\section*{Electron charge of a doped double-gate body from one basis function}

A p-type body of thickness $t$ lies between two identical gates at the same voltage. The potential drop between its surfaces and its middle needs a single amplitude. The electron charge then follows in closed form as a Dawson function. The steps below derive both, put in numbers for germanium, and compare the small model with the general solution.

\subsection*{Premises and conventions}

The coordinate $x$ runs from $-t/2$ to $t/2$, with $x=0$ at mid-body, and $u=2x/t$ is its scaled form. The elementary charge $q$ is positive, $\varepsilon$ is the permittivity of the body, and $\psi(x)$ is the electrostatic potential, so an electron has potential energy $-q\psi$. The premises are:
\begin{itemize}
\item The channel is long, so $\psi$ varies across the body only through $x$ in Poisson's equation.
\item All acceptors, of uniform density $N_a$, are ionized, and the body is fully depleted of holes.
\item In weak inversion the electron charge is left out of Poisson's equation. A bound on this step is derived at the end.
\item Electrons follow Boltzmann statistics with a quasi-Fermi level that is constant across the body, and quantum confinement is left out.
\end{itemize}
The electron density at each surface is $n_s$ and the surface potential is $\psi_s$. The symbol $Q$ denotes the magnitude of the electron charge per unit gate area, integrated over the whole body. It therefore includes the electrons near both surfaces.

\subsection*{The smallest model: one amplitude}

With the acceptor charge density $-qN_a$, Poisson's equation and its boundary conditions are
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qN_a}{\varepsilon},\qquad \psi(\pm t/2)=\psi_s .
\end{equation}
With no basis function at all, $\psi=\psi_s$ everywhere. Its second derivative is zero, which contradicts Poisson's equation for $N_a>0$. At least one function is needed. Take one that vanishes at both surfaces:
\begin{equation}
\psi=\psi_s-a\,(1-u^2).
\end{equation}
Since $d^2/dx^2=(4/t^2)\,d^2/du^2$, the left side of Poisson's equation becomes $8a/t^2$, the same at every point. One value of the amplitude therefore satisfies the equation throughout the body:
\begin{equation}
a=\frac{qN_a t^2}{8\varepsilon}.
\end{equation}
The solution is unique: the difference of two solutions has zero second derivative and vanishes at both surfaces, so it is zero. One basis function is thus both necessary and sufficient.

The amplitude $a$ is the potential drop from surface to mid-body. Measured in units of the thermal voltage $kT/q$, it is
\begin{equation}
A=\frac{qa}{kT}=\frac{q^2N_at^2}{8\varepsilon kT}.
\end{equation}

\subsection*{The charge in closed form}

The Boltzmann factor relative to the surface gives
\begin{equation}
n(u)=n_s\exp\!\left[\frac{q(\psi-\psi_s)}{kT}\right]=n_s\,e^{-A(1-u^2)} .
\end{equation}
The density is even in $u$, and $dx=(t/2)\,du$. Hence
\begin{equation}
Q=q\int_{-t/2}^{t/2}n\,dx=q n_s t\,e^{-A}\int_0^1 e^{Au^2}\,du .
\end{equation}
Substitute $y=\sqrt{A}\,u$ and define the Dawson function by
\begin{equation}
F(z)=e^{-z^2}\int_0^z e^{y^2}\,dy .
\end{equation}
The result is
\begin{equation}
Q=q n_s t\,G(A),\qquad G(A)=\frac{F(\sqrt{A})}{\sqrt{A}} .
\end{equation}
The factor $G$ is the mean electron density divided by the surface density.

\subsection*{Comparison with the general solution}

Now solve the same body without choosing a basis. By symmetry $d\psi/dx=0$ at $x=0$, and one integration of Poisson's equation gives $d\psi/dx=qN_ax/\varepsilon$. A second integration gives
\begin{equation}
\psi_s-\psi(x)=\int_x^{t/2}\frac{qN_a x'}{\varepsilon}\,dx'
=\frac{qN_at^2}{8\varepsilon}\left(1-\frac{4x^2}{t^2}\right).
\end{equation}
This is $a(1-u^2)$, point by point. The one-amplitude model and the general solution therefore give the same $Q$ for every $A>0$ under the stated premises.

\textbf{Small $A$.} Expanding the exponential under the integral gives
\begin{equation}
G(A)=\int_0^1e^{-A(1-u^2)}\,du=1-\frac{2}{3}A+\frac{4}{15}A^2-\dots
\end{equation}
so $Q$ tends to $qn_st$: the electron density becomes uniform.

\textbf{Large $A$.} Compare $\int_0^z e^{y^2}dy$ with $e^{z^2}/(2z)$. Both grow without bound, and the ratio of their derivatives is $1/[1-1/(2z^2)]$, which tends to 1. By l'H\^opital's rule $F(z)$ approaches $1/(2z)$, and
\begin{equation}
Q\to\frac{1}{2}\,\frac{qn_st}{A}.
\end{equation}
The surface field explains this form. Its magnitude is four times $a/t$, so the potential falls by $kT/q$ over a quarter of the length $t/A$ when the field is held at its surface value. Two surfaces, each with an exponential layer of that thickness, contribute half of $t/A$ in total.

\subsection*{Numbers for a germanium body}

Take $t=$ 25 nm, $N_a=$ 5 × 10¹⁷ cm$^{-3}$ and $T=$ 300 K. The static dielectric constant is 16.2 (compiled value, Ioffe Institute). The surface electron density is an assumed operating point, $n_s=$ 10¹⁵ cm$^{-3}$.

\begin{enumerate}
\item The potential drop is $a=$ 43.6 mV, and the thermal voltage is 25.9 mV.
\item Their ratio is $A=$ 1.69, so $\sqrt{A}=$ 1.30.
\item The Dawson function is $F(\sqrt{A})=$ 0.484, which gives $G=$ 0.372.
\item The electron sheet density is $Q/q=$ 9.31 × 10⁸ cm$^{-2}$, and the charge is $Q=$ 1.49 × 10⁻¹⁰ C/cm$^2$.
\end{enumerate}

The large-$A$ form would give 0.296 in place of $G$, and the small-$A$ limit would give 1. The Dawson result lies between the two for this body.

\subsection*{What three planes can and cannot count}

A site model separates the potential problem from the charge problem. Place planes at $u=-1$, $0$ and $1$, a distance $t/2$ apart. With mid-body potential $\psi_0$, the second-difference form of Poisson's equation is
\begin{equation}
\frac{\psi_s-2\psi_0+\psi_s}{(t/2)^2}=\frac{qN_a}{\varepsilon}
\quad\Rightarrow\quad \psi_s-\psi_0=a .
\end{equation}
The three planes reproduce the potential drop exactly. Now count electrons on them with Simpson weights of one sixth, two thirds and one sixth of $t$:
\begin{equation}
Q_3=q n_st\,G_3,\qquad G_3=\frac{1+2e^{-A}}{3}.
\end{equation}
Its expansion is $1-\frac{2}{3}A+\frac{1}{3}A^2-\dots$, so it agrees with $G$ through first order and differs by $A^2/15$ at second order. For large $A$ it tends to $1/3$, whereas $G$ tends to zero. The planes have fixed weights, while the electron layers become thinner as $A$ grows.

For the 25 nm body, $G_3=$ 0.457, which exceeds $G$ by 23 percent. One amplitude settles the potential, but the charge requires the integral over the continuous profile.

The table compares the two counts at the same doping, temperature and permittivity. The last column, $tG$, is the thickness of a uniform layer of density $n_s$ that holds the same charge.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (nm) & $A$ & $G$ & large-$A$ form & $G_3$ & $tG$ (nm)\\
\hline
10 & 0.270 & 0.838 & 1.85 & 0.842 & 8.38\\
25 & 1.69 & 0.372 & 0.296 & 0.457 & 9.31\\
50 & 6.75 & 0.0817 & 0.0741 & 0.334 & 4.09\\
\hline
\end{tabular}
\end{center}

\subsection*{A thickness of maximum charge}

The last column rises and then falls. To see why, hold $n_s$, $N_a$ and $T$ fixed and write
\begin{equation}
Q=q n_s\ell\,F(t/\ell),\qquad \ell=\sqrt{\frac{8\varepsilon kT}{q^2N_a}} .
\end{equation}
All dependence on thickness is now in $F$. Differentiating its definition gives
\begin{equation}
F'(z)=1-2zF(z).
\end{equation}
$F$ is positive for $z>0$ and vanishes at $z=0$ and at infinity, so it has a maximum. Where $F'=0$, the second derivative is minus twice $F$, which is negative. Every stationary point is therefore a maximum, and there can be no more than one.

The root of $2zF(z)=1$ is $z=$ 0.924. For the germanium body this corresponds to $t=$ 17.8 nm. The 25 nm body is thicker than that: at fixed $n_s$, thickening it further reduces its weak-inversion charge. The added acceptor charge steepens the surface field and narrows the electron layers.

The rise and fall of the charge with thickness is plotted for germanium as $Q/q$ against $t$, with $N_a=$ 5 × 10¹⁷ cm$^{-3}$, $T=$ 300 K and $n_s=$ 10¹⁵ cm$^{-3}$ held fixed. The Dawson result follows the small-$A$ limit in thin bodies and approaches the large-$A$ form in thick ones. It crosses the large-$A$ form exactly at its maximum, because the condition for the maximum is also the condition for the two to be equal.

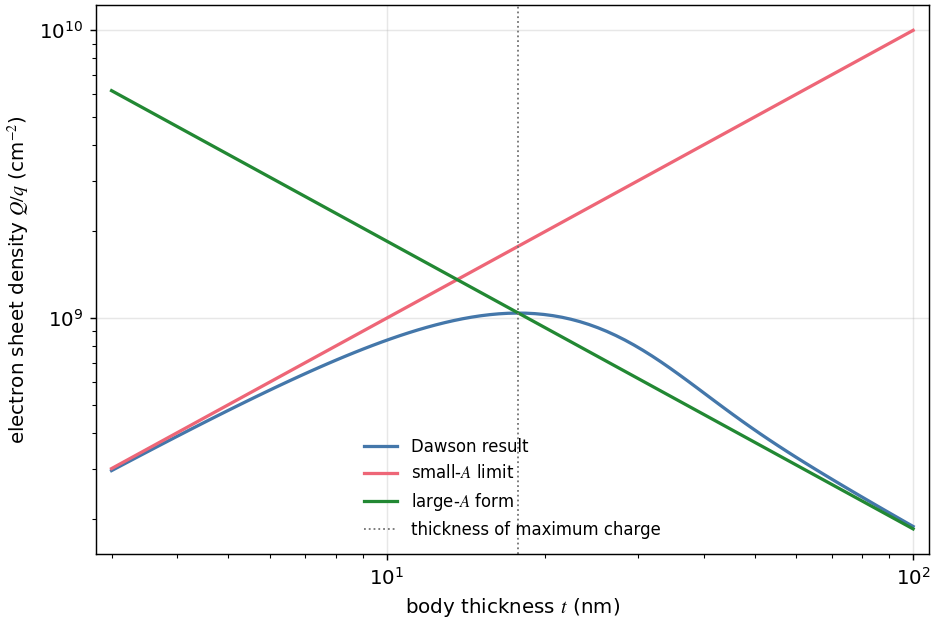

\subsection*{What the factor means at the gate}

Let $C_{ox}$ be the insulator capacitance per unit area of each gate, with fixed insulator and interface charge. The acceptor charge facing each gate has magnitude $qN_at/2$. Divided by $C_{ox}$, it gives its contribution to the voltage across the insulator, and this does not depend on $\psi_s$. A change of gate voltage therefore produces an equal change of $\psi_s$.

At a fixed quasi-Fermi level $n_s$ is proportional to $e^{q\psi_s/kT}$, while $G$ stays constant. The gate voltage needed to raise $Q$ tenfold is thus
\begin{equation}
S=\frac{kT}{q}\ln 10,
\end{equation}
or 59.5 mV here, whatever the value of $A$. Doping enters the charge at given $n_s$ through the prefactor $G$. To reach the charge $qn_st$ that a uniform density would have given at the original $n_s$, the gate voltage must rise by
\begin{equation}
\Delta V=\frac{kT}{q}\ln\frac{1}{G},
\end{equation}
which is 25.5 mV for the germanium body.

\subsection*{Bound on the omitted electron charge}

Restore the electrons in Poisson's equation, keeping $n_s$ fixed:
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{q(N_a+n)}{\varepsilon}.
\end{equation}
The right side is positive, so the symmetric potential is convex and largest at the surfaces. Hence $0<n\le n_s$ throughout the body. Integrating twice, as before, gives
\begin{equation}
a(1-u^2)\le\psi_s-\psi\le a\left(1+\frac{n_s}{N_a}\right)(1-u^2).
\end{equation}
Since a larger drop means fewer electrons, the charge with electrons included obeys
\begin{equation}
G\!\left(A+\frac{An_s}{N_a}\right)\le\frac{Q}{qn_st}\le G(A).
\end{equation}
At the assumed operating point the two bounds differ by 0.17 percent of $G(A)$. This is the largest relative amount by which the Dawson formula can exceed the charge obtained with electrons in Poisson's equation, with the other premises unchanged.